# Negative-U criterion and the two-electron level of the K centre

I want to know when a defect with charge states $+$, $0$ and $-$ skips the neutral state as the Fermi level rises, and at which Fermi level its charge then changes. The defect I have in mind is the K centre in silicon nitride: a silicon atom bonded to three nitrogen atoms, with one orbital left over. That orbital holds $n=0$, $1$ or $2$ electrons, and the charge in units of the elementary charge is $q=1-n$.

The answer I will derive is this. Let $\varepsilon(+/0)$ and $\varepsilon(0/-)$ be the relaxed one-electron levels. If $\varepsilon(0/-)<\varepsilon(+/0)$, the neutral state is not the lowest in energy at any Fermi level, and the lowest state changes from $+$ to $-$ at

$$\varepsilon(+/-)=\tfrac12\left[\varepsilon(+/0)+\varepsilon(0/-)\right].$$

## 1. Premises and conventions

1. The centres are dilute and independent. Each one exchanges electrons with a reservoir whose Fermi level is $E_F$.
2. $E_q$ is the total energy of the centre and its host in charge state $q$, with all atoms relaxed for that charge. "Relaxed level" means a level built from these energies.
3. Electron energies, including $E_F$, are counted from the valence band maximum of the nitride. No electric field is present in the nitride.
4. The three charge states contain the same atoms. The chemical potentials of silicon and nitrogen therefore add the same constant to each state and drop out of every comparison.
5. Until section 5, "most stable" means lowest in energy. Entropy enters there.

Moving $n$ electrons from the reservoir to the centre costs $-nE_F$ on the reservoir side. The quantity to compare is thus $E_q-nE_F=E_q+qE_F-E_F$. The last term is common to all three states, so I drop it and use

$$\Phi_q(E_F)=E_q+qE_F. \tag{1}$$

Plotted against $E_F$, the three energies are straight lines: $\Phi_+$ rises with slope $1$, $\Phi_0$ is flat, and $\Phi_-$ falls with slope $-1$.

## 2. The three levels

I define $\varepsilon(q/q')$ as the Fermi level at which $\Phi_q=\Phi_{q'}$. Equation (1) gives

$$E_q+q\,\varepsilon=E_{q'}+q'\varepsilon
\quad\Rightarrow\quad
\varepsilon(q/q')=\frac{E_{q'}-E_q}{q-q'}.$$

For the three pairs this is

$$\varepsilon(+/0)=E_0-E_+,\qquad
\varepsilon(0/-)=E_--E_0,\qquad
\varepsilon(+/-)=\frac{E_--E_+}{2}. \tag{2}$$

The divisor 2 in the last level comes from the two electrons exchanged with the reservoir. Adding the first two levels cancels $E_0$:

$$\varepsilon(+/0)+\varepsilon(0/-)=E_--E_+=2\,\varepsilon(+/-). \tag{3}$$

So the two-electron level is the mean of the one-electron levels. This identity holds for either order of the levels. What the order decides is whether the crossing at $\varepsilon(+/-)$ takes place between the two lowest states or above the neutral line.

To express the order I define

$$U=\varepsilon(0/-)-\varepsilon(+/0)=E_++E_--2E_0. \tag{4}$$

The right-hand side is the energy of the reaction in which two distant neutral centres turn into one positive and one negative centre. One electron passes from centre to centre, the reservoir gains nothing, and $E_F$ is absent. Negative $U$ means that this reaction releases energy.

## 3. The criterion

I measure the Fermi level from the two-electron level, $x=E_F-\varepsilon(+/-)$. Equations (3) and (4) give

$$\varepsilon(+/0)=\varepsilon(+/-)-\frac U2,\qquad
\varepsilon(0/-)=\varepsilon(+/-)+\frac U2 .$$

The energies relative to the neutral state are then

$$\Phi_+-\Phi_0=E_F-\varepsilon(+/0)=\frac U2+x,\qquad
\Phi_--\Phi_0=\varepsilon(0/-)-E_F=\frac U2-x. \tag{5}$$

The smaller of these two numbers is $U/2-|x|$. Hence

$$\Phi_0-\min(\Phi_+,\Phi_-)=|x|-\frac U2. \tag{6}$$

This one line settles all cases.

**Case $U<0$.** The right-hand side is at least $-U/2=|U|/2$, which is positive. At every Fermi level some charged state lies below the neutral one, by $|U|/2$ or more. By (5), $\Phi_+-\Phi_-=2x$, so the lowest state is $+$ for $x<0$ and $-$ for $x>0$. The charge of the lowest state jumps by two units at $x=0$, that is, at $E_F=\varepsilon(+/-)$.

**Case $U>0$.** The right-hand side is negative for $|x|<U/2$. The neutral state is then the lowest in a window of width $U$, between $\varepsilon(+/0)$ and $\varepsilon(0/-)$. The charge changes in two steps of one unit each, at the two edges of the window.

**Case $U=0$.** The right-hand side vanishes at $x=0$ and is positive elsewhere. All three states tie at one Fermi level.

The neutral state therefore fails to be lowest, even as a tie, if and only if $U<0$. That is the condition $\varepsilon(0/-)<\varepsilon(+/0)$.

I can check the first case by covering the axis. The positive state beats the neutral one for all $E_F<\varepsilon(+/0)$. The negative state beats it for all $E_F>\varepsilon(0/-)$. If $\varepsilon(0/-)<\varepsilon(+/0)$, these two half-lines overlap and together cover every Fermi level. In the overlap the neutral state lies above both charged states.

## 4. Where a negative U can come from

Two electrons in one orbital repel each other, which by itself makes the second electron more expensive than the first. I need a mechanism that reverses this, and a model with one lattice coordinate $Q$ supplies it. Its premises are a linear coupling $G>0$ between electron number and coordinate, a stiffness $K>0$ that is the same for all charge states, and a repulsion $V>0$:

$$W_n(Q)=n\varepsilon_d+\frac V2n(n-1)+\frac K2Q^2-GnQ,\qquad n=0,1,2. \tag{7}$$

Here $\varepsilon_d$ is the orbital energy at $Q=0$, and the energy of the relaxed empty centre is the zero of $W$. Setting the derivative to zero gives

$$KQ-Gn=0\quad\Rightarrow\quad Q_n=\frac{Gn}{K}.$$

The second derivative is $K>0$, so this is a minimum. With

$$R=\frac{G^2}{2K}$$

the relaxed energies are

$$W_n(Q_n)=n\varepsilon_d+\frac V2n(n-1)-Rn^2. \tag{8}$$

The meaning of $R$ follows from (7): if one electron is put on the empty centre at $Q=0$ and the lattice then relaxes to $Q_1$, the energy released is $W_1(0)-W_1(Q_1)=R$.

I identify $E_+$, $E_0$ and $E_-$ with the values of (8) at $n=0,1,2$:

$$E_+=0,\qquad E_0=\varepsilon_d-R,\qquad E_-=2\varepsilon_d+V-4R.$$

The levels (2) become

$$\varepsilon(+/0)=\varepsilon_d-R,\qquad
\varepsilon(0/-)=\varepsilon_d+V-3R,\qquad
\varepsilon(+/-)=\varepsilon_d+\frac V2-2R, \tag{9}$$

and their order is set by

$$U=V-2R. \tag{10}$$

The relaxation energy grows as $n^2$, so two electrons on one centre gain $4R$, while one electron on each of two centres gains $2R$ in total. The difference $2R$ competes with the repulsion $V$. In this model the criterion of section 3 reads $2R>V$.

The word "relaxed" carries weight here. Suppose I freeze the lattice at the neutral geometry $Q_1$, where $GQ_1=2R$. The energies for adding the first and the second electron are

$$W_1(Q_1)-W_0(Q_1)=\varepsilon_d-2R,\qquad
W_2(Q_1)-W_1(Q_1)=\varepsilon_d+V-2R.$$

Their difference is $V>0$ whatever the value of $R$. The frozen levels keep the normal order even when the relaxed ones are inverted, so the sign of $U$ has to be read from relaxed energies.

## 5. Temperature and the spin of the neutral state

At temperature $T$ all three states have some population. I keep the model (7) and treat $Q$ classically. The integral over $Q$ gives

$$\int_{-\infty}^{\infty}e^{-W_n(Q)/k_BT}\,dQ=\sqrt{\frac{2\pi k_BT}{K}}\;e^{-W_n(Q_n)/k_BT}.$$

The square root does not depend on $n$ and cancels from the populations. The momentum integral cancels too, because the mass that moves along $Q$ is the same in each charge state. What remains is the electronic degeneracy. The orbital has no degeneracy besides spin, so the neutral state counts twice, while the empty and the doubly filled orbital count once.

Let $\beta=1/(k_BT)$ and $a=e^{-\beta U/2}$. With energies measured from $\Phi_0$, equation (5) gives the weights

$$w_+=a\,e^{-\beta x},\qquad w_0=2,\qquad w_-=a\,e^{\beta x},$$

whose sum is $2+2a\cosh\beta x$. The neutral fraction and the mean charge are

$$p_0=\frac{1}{1+a\cosh\beta x},\qquad
\langle q\rangle=\frac{w_+-w_-}{w_++w_0+w_-}=-\frac{a\sinh\beta x}{1+a\cosh\beta x}. \tag{11}$$

Three consequences follow.

First, $\langle q\rangle=0$ at $x=0$ for every temperature. The centre of the charge transition stays at $\varepsilon(+/-)$, and the spin factor does not move it.

Second, $\cosh\beta x$ is smallest at $x=0$, so the neutral fraction peaks there, at

$$p_0^{\max}=\frac1{1+a}=\frac{1}{1+e^{-U/(2k_BT)}}. \tag{12}$$

Third, lowest in energy and most populated are two different statements. At a given $x$ the larger charged weight is $a\,e^{\beta|x|}$. It exceeds $w_0=2$ at every $x$ if and only if it does so at $x=0$, which requires $a>2$, or

$$U<-2k_BT\ln2. \tag{13}$$

The same condition comes out of section 3 if I replace $E_0$ by the free energy $E_0-k_BT\ln2$. The level $\varepsilon(+/0)$ then moves down by $k_BT\ln2$ and $\varepsilon(0/-)$ moves up by the same amount. Their difference grows by $2k_BT\ln2$, and their mean stays where it was. For $T\to0$, (13) returns to $U<0$.

## 6. What "direct" does and does not say

The result of section 3 orders equilibrium states. It says that no range of Fermi level has a neutral ground state. It does not say that both electrons move at the same instant. The model lets me compare the two routes at $E_F=\varepsilon(+/-)$ with $U<0$.

I use the curves $\Omega_n(Q)=W_n(Q)-nE_F$, let the system move classically along them, and let it change curve where two of them cross. From (9), $\varepsilon_d-E_F=2R-V/2$. The minima of $\Omega_0$ and $\Omega_2$ both lie at zero, as they must at this Fermi level. The minimum of $\Omega_1$ lies at $(2R-V/2)-R=R-V/2=|U|/2$, in agreement with (6).

**One electron at a time.** The curves $\Omega_0$ and $\Omega_1$ cross where $GQ=\varepsilon_d-E_F=2R-V/2$. The height there is

$$B=\frac K2Q^2=\frac{(2R-V/2)^2}{4R}=\frac{(R+|U|/2)^2}{4R}, \tag{14}$$

where I used $K/(2G^2)=1/(4R)$. The curves $\Omega_1$ and $\Omega_2$ cross where $GQ=\varepsilon_d-E_F+V=2R+V/2$. On $\Omega_1$ the height is

$$\left(2R-\frac V2\right)+\frac{(2R+V/2)^2}{4R}-\left(2R+\frac V2\right)
=\frac{(2R+V/2)^2-4RV}{4R}=B.$$

Both crossings have the same height. Since $0<V<2R$, the first lies between $Q_0$ and $Q_1$ and the second between $Q_1$ and $Q_2$. The path climbs to $B$, drops to the neutral minimum, climbs to $B$ again and drops to the other end. Its highest point is $B$.

**Both electrons at once.** The curves $\Omega_0$ and $\Omega_2$ cross where $2GQ=2(\varepsilon_d-E_F)+V=4R$, which is $Q=Q_1$. The height is $KQ_1^2/2=R$.

The difference of the two barriers is

$$R-B=\frac V2-\frac{V^2}{16R}=\frac V2\left(1-\frac{V}{8R}\right)>0,$$

because $V<2R$. In this model the lower route passes through the neutral state, although that state is nowhere the ground state. The neutral centre acts as an intermediate, and the level $\varepsilon(+/-)$ fixes the end points.

## 7. Numbers for a model K centre next to silicon

I now place a model K centre in a nitride layer on silicon at 300 K, with flat bands and with the centre in equilibrium with the silicon Fermi level. The parameters of the centre are assumed: $\varepsilon_d=$ 3.2 eV, $V=$ 0.8 eV and $R=$ 0.6 eV. I also assume that the valence band maximum of silicon lies 1.8 eV above that of the nitride. The silicon gap is 1.12 eV at 300 K (compiled value, Wing 2021). The results below are those of the model.

Equations (9) and (10) give, counted from the nitride valence band maximum:

| Quantity | Value (eV) |
|---|---|
| $\varepsilon(+/0)$ | 2.60 |
| $\varepsilon(0/-)$ | 2.20 |
| $U$ | −0.400 |
| $\varepsilon(+/-)$ | 2.40 |

The level $\varepsilon(0/-)$ lies below $\varepsilon(+/0)$, so $U$ is negative. By (6), the neutral state lies at least 0.200 eV above the lowest charged state at every Fermi level. The stricter condition (13) holds as well, since $2k_BT\ln2=$ 0.0358 eV is smaller than $|U|$.

The flat line of the neutral state passes above the point where the two charged lines cross, so the lowest energy changes directly from $\Phi_+$ to $\Phi_-$ at $E_F=$ 2.40 eV. The lines are the energies (1) with $E_+=0$, for $\varepsilon_d=$ 3.2 eV, $V=$ 0.8 eV and $R=$ 0.6 eV. The neutral line meets $\Phi_-$ at $\varepsilon(0/-)$ and $\Phi_+$ at $\varepsilon(+/0)$, and between these two levels it is the highest of the three.

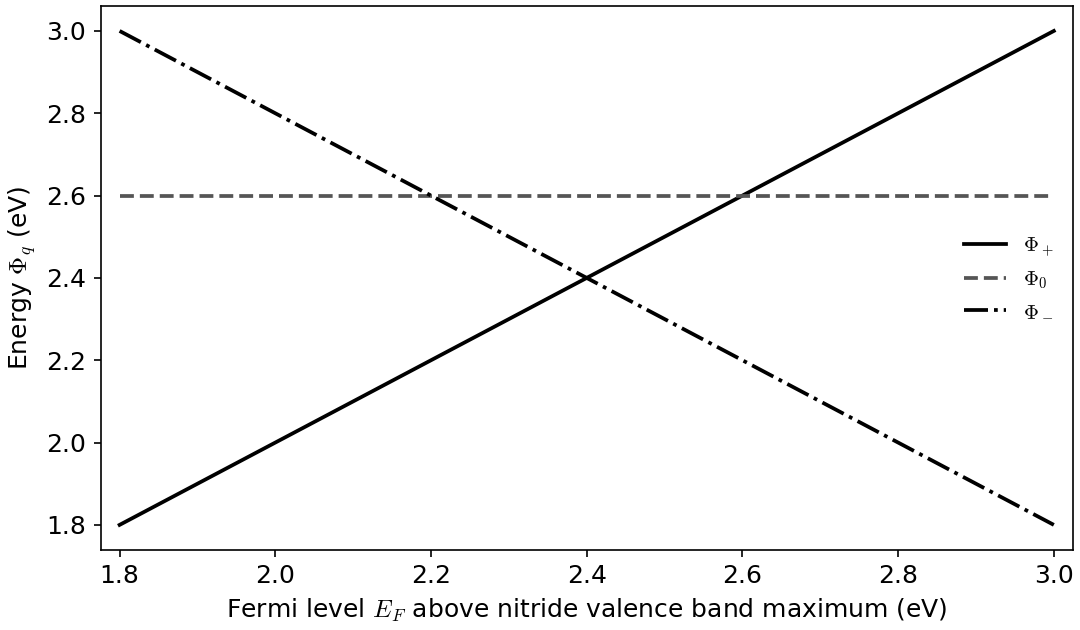

Counted from the silicon valence band maximum, the two-electron level is at 0.600 eV. This is inside the silicon gap, so a change of the silicon Fermi level within the gap can carry the centre from $+$ to $-$. I take one Fermi level below the transition, one at it and one above it, and evaluate the weights of section 5:

| Fermi level above silicon valence band maximum (eV) | $p_+$ | $p_0$ | $p_-$ | $\langle q\rangle$ |
|---|---|---|---|---|
| 0.5 | 0.99955 | 1.82 × 10⁻⁵ | 4.36 × 10⁻⁴ | 0.99911 |
| 0.600 | 0.49978 | 4.36 × 10⁻⁴ | 0.49978 | 0 |
| 0.7 | 4.36 × 10⁻⁴ | 1.82 × 10⁻⁵ | 0.99955 | −0.99911 |

Between the first and the last row each centre takes up 1.998 electrons on average.

The barriers at $E_F=\varepsilon(+/-)$ follow from section 6. The route through the neutral state has $B=$ 0.267 eV, and the crossing for both electrons at once lies at $R=$ 0.6 eV. The model centre thus has a two-electron level in equilibrium, while its lower path between the two charge states runs through the neutral one.